A magnetic moment can be measured by watching a spin precess. The Gerasimov–Drell–Hearn sum rule ties its anomalous part, $\kappa=(g-2)/2$, to photon scattering: $\int_0^\infty \Delta\sigma\,d\omega/\omega = 2\pi^2\kappa^2/c^3$ in atomic units. Here $\Delta\sigma=\sigma_{3/2}-\sigma_{1/2}$ is the total cross section for parallel photon and electron spins minus that for antiparallel spins.

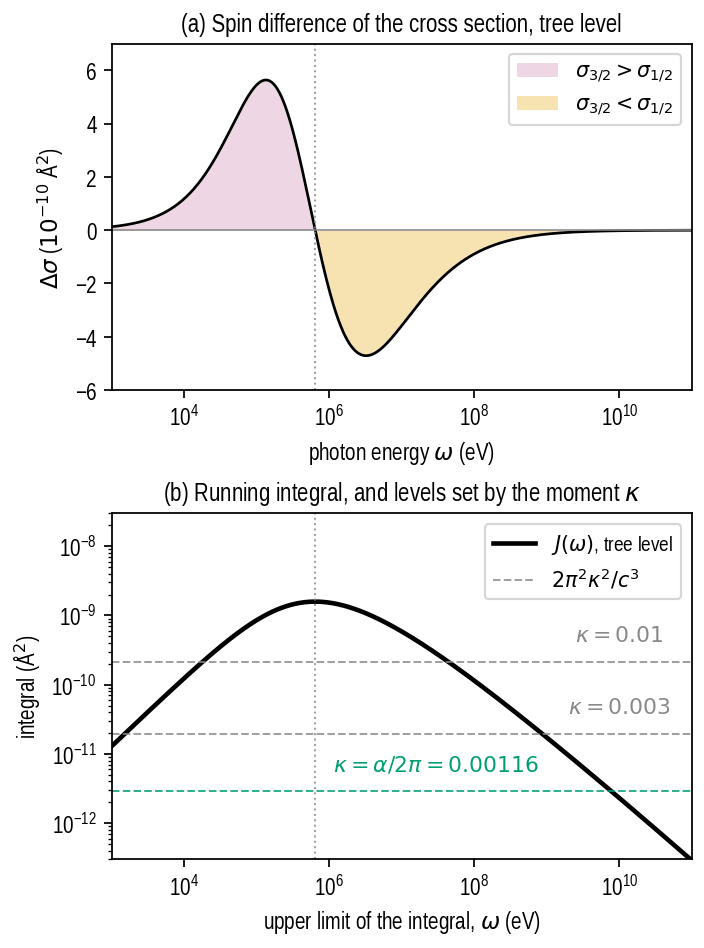

The black curve $J(\omega)$ in (b) is this integral stopped at $\omega$, for lowest-order Compton scattering on a free electron at rest. At this order $\kappa=0$, so the complete integral vanishes. Follow the falling side to each dashed level; the energies below are good to about 15%.

| $\kappa$ | crossing energy $\omega$ (eV) | $\kappa^2\omega$ (eV) |
|---|---:|---:|
| 0.01 | $4.5\times10^7$ | $4.5\times10^3$ |
| 0.003 | $9\times10^8$ | $8\times10^3$ |
| 0.00116 | $8\times10^9$ | $11\times10^3$ |

Each crossing marks where the unfinished cancellation of the two lobes in (a) is as large as the term $\kappa$ would add. Only the green level belongs to the electron, with its one-loop moment; the grey ones are for comparison.

The last column holds the surprise. The tail looks almost straight, and a pure $1/\omega$ fall would keep $\kappa^2\omega$ constant. Instead it grows by a factor of 2.4, well beyond the reading error. The cause is a logarithm: at high energy $J\propto(\ln x-\tfrac32)/x$, with $x=2\omega/mc^2$ and $mc^2=511$ keV. Between the first and last crossings, $\ln x-\tfrac32$ rises from 3.7 to 8.9, which is the same factor.

So a smaller moment demands disproportionately more energy from the scattering experiment. Count the decades from the green line up to the summit of $J$: that is how finely the lobes must cancel before the electron's $\kappa$ matches the remainder. Testing the rule there also requires radiative corrections, double Compton scattering and pair production, all absent from this curve.